\subsection*{Path length of a slowing electron in a resist}

\textbf{Problem.} An electron enters a thick layer of a model polymer resist, which stands in for PMMA, with kinetic energy $E_0=10\,\mathrm{keV}$. It is followed until its energy has fallen to $E_c=0.5\,\mathrm{keV}$. Along the path length $s$ it loses energy continuously by the Bethe law
\begin{equation}
-\frac{dE}{ds}=\frac{C}{E}\,\ln\frac{aE}{J},\qquad
C=2\pi n\left(\frac{e^2}{4\pi\varepsilon_0}\right)^{2},
\end{equation}
with $a=1.166$. The electron density $n=400\,\mathrm{nm^{-3}}$ and the mean excitation energy $J=70\,\mathrm{eV}$ are assumed parameters of the model.

(a) Find the path length from $E_0$ to $E_c$.

(b) Divide the path at $E_1=5\,\mathrm{keV}$ and compare the mean energy loss per unit path length in the two parts.

\textbf{Solution.} The logarithm vanishes at $E=J/a=60.0\,\mathrm{eV}$. Since $E_c$ lies above this energy, the loss rate is positive over the whole interval, and the law can be solved for $ds$ and integrated:
\begin{equation}
s(E_0\to E_c)=\frac{1}{C}\int_{E_c}^{E_0}\frac{E\,dE}{\ln(aE/J)} .
\end{equation}
Substitute $t=2\ln(aE/J)$. Then
\begin{equation}
E=\frac{J}{a}\,e^{t/2},\qquad
E\,dE=\frac{J^2}{2a^2}\,e^{t}\,dt,\qquad
\ln\frac{aE}{J}=\frac{t}{2},
\end{equation}
and the factors of 2 cancel. The exponential integral $\mathrm{Ei}(t)$ has the derivative $e^t/t$, so that
\begin{equation}
s(E_0\to E_c)=L\left[\mathrm{Ei}(t_0)-\mathrm{Ei}(t_c)\right],\qquad
L=\frac{J^2}{a^2C},
\end{equation}
where $t_0=2\ln(aE_0/J)$ and $t_c=2\ln(aE_c/J)$. The arguments are pure numbers, and $L$ is a length because $C$ has the unit energy squared per length.

\textbf{(a)} The constants are
\begin{equation}
C=5210\,\mathrm{eV^2\,nm^{-1}},\qquad
L=0.6916\,\mathrm{nm}.
\end{equation}
The energies give
\begin{align}
t_0&=10.23, & \mathrm{Ei}(t_0)&=3057,\\
t_c&=4.239, & \mathrm{Ei}(t_c)&=23.21.
\end{align}
The path length is therefore
\begin{equation}
s(E_0\to E_c)=2100\,\mathrm{nm}.
\end{equation}
A straight line between two points is no longer than any path joining them. Hence this value is an upper bound on the depth at which the electron reaches $E_c$, however often it is deflected.

\textbf{(b)} At the dividing energy, $t_1=2\ln(aE_1/J)=8.845$ and $\mathrm{Ei}(t_1)=907.2$. The same formula, applied to each part, gives
\begin{align}
s_1&=L\left[\mathrm{Ei}(t_0)-\mathrm{Ei}(t_1)\right]=1490\,\mathrm{nm},\\
s_2&=L\left[\mathrm{Ei}(t_1)-\mathrm{Ei}(t_c)\right]=611\,\mathrm{nm}.
\end{align}
The mean losses per unit path length are
\begin{align}
\frac{E_0-E_1}{s_1}&=3.36\,\mathrm{eV\,nm^{-1}},\\
\frac{E_1-E_c}{s_2}&=7.36\,\mathrm{eV\,nm^{-1}}.
\end{align}
In this model the electron deposits energy 2.19 times as densely along the second part of its path as along the first.

How is the energy loss distributed within the two parts of the path? The plot shows the local loss $-dE/ds$ and the two means against the path length from entry, for $E_0=10\,\mathrm{keV}$, $n=400\,\mathrm{nm^{-3}}$ and $J=70\,\mathrm{eV}$. The local loss rises all along the path and most steeply near its end, so it departs much further from the mean in the second part than in the first.

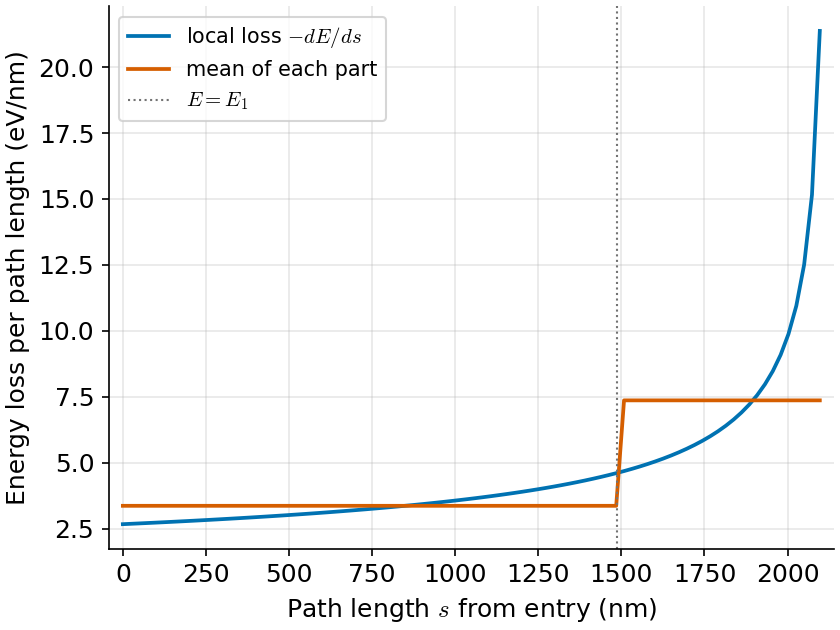

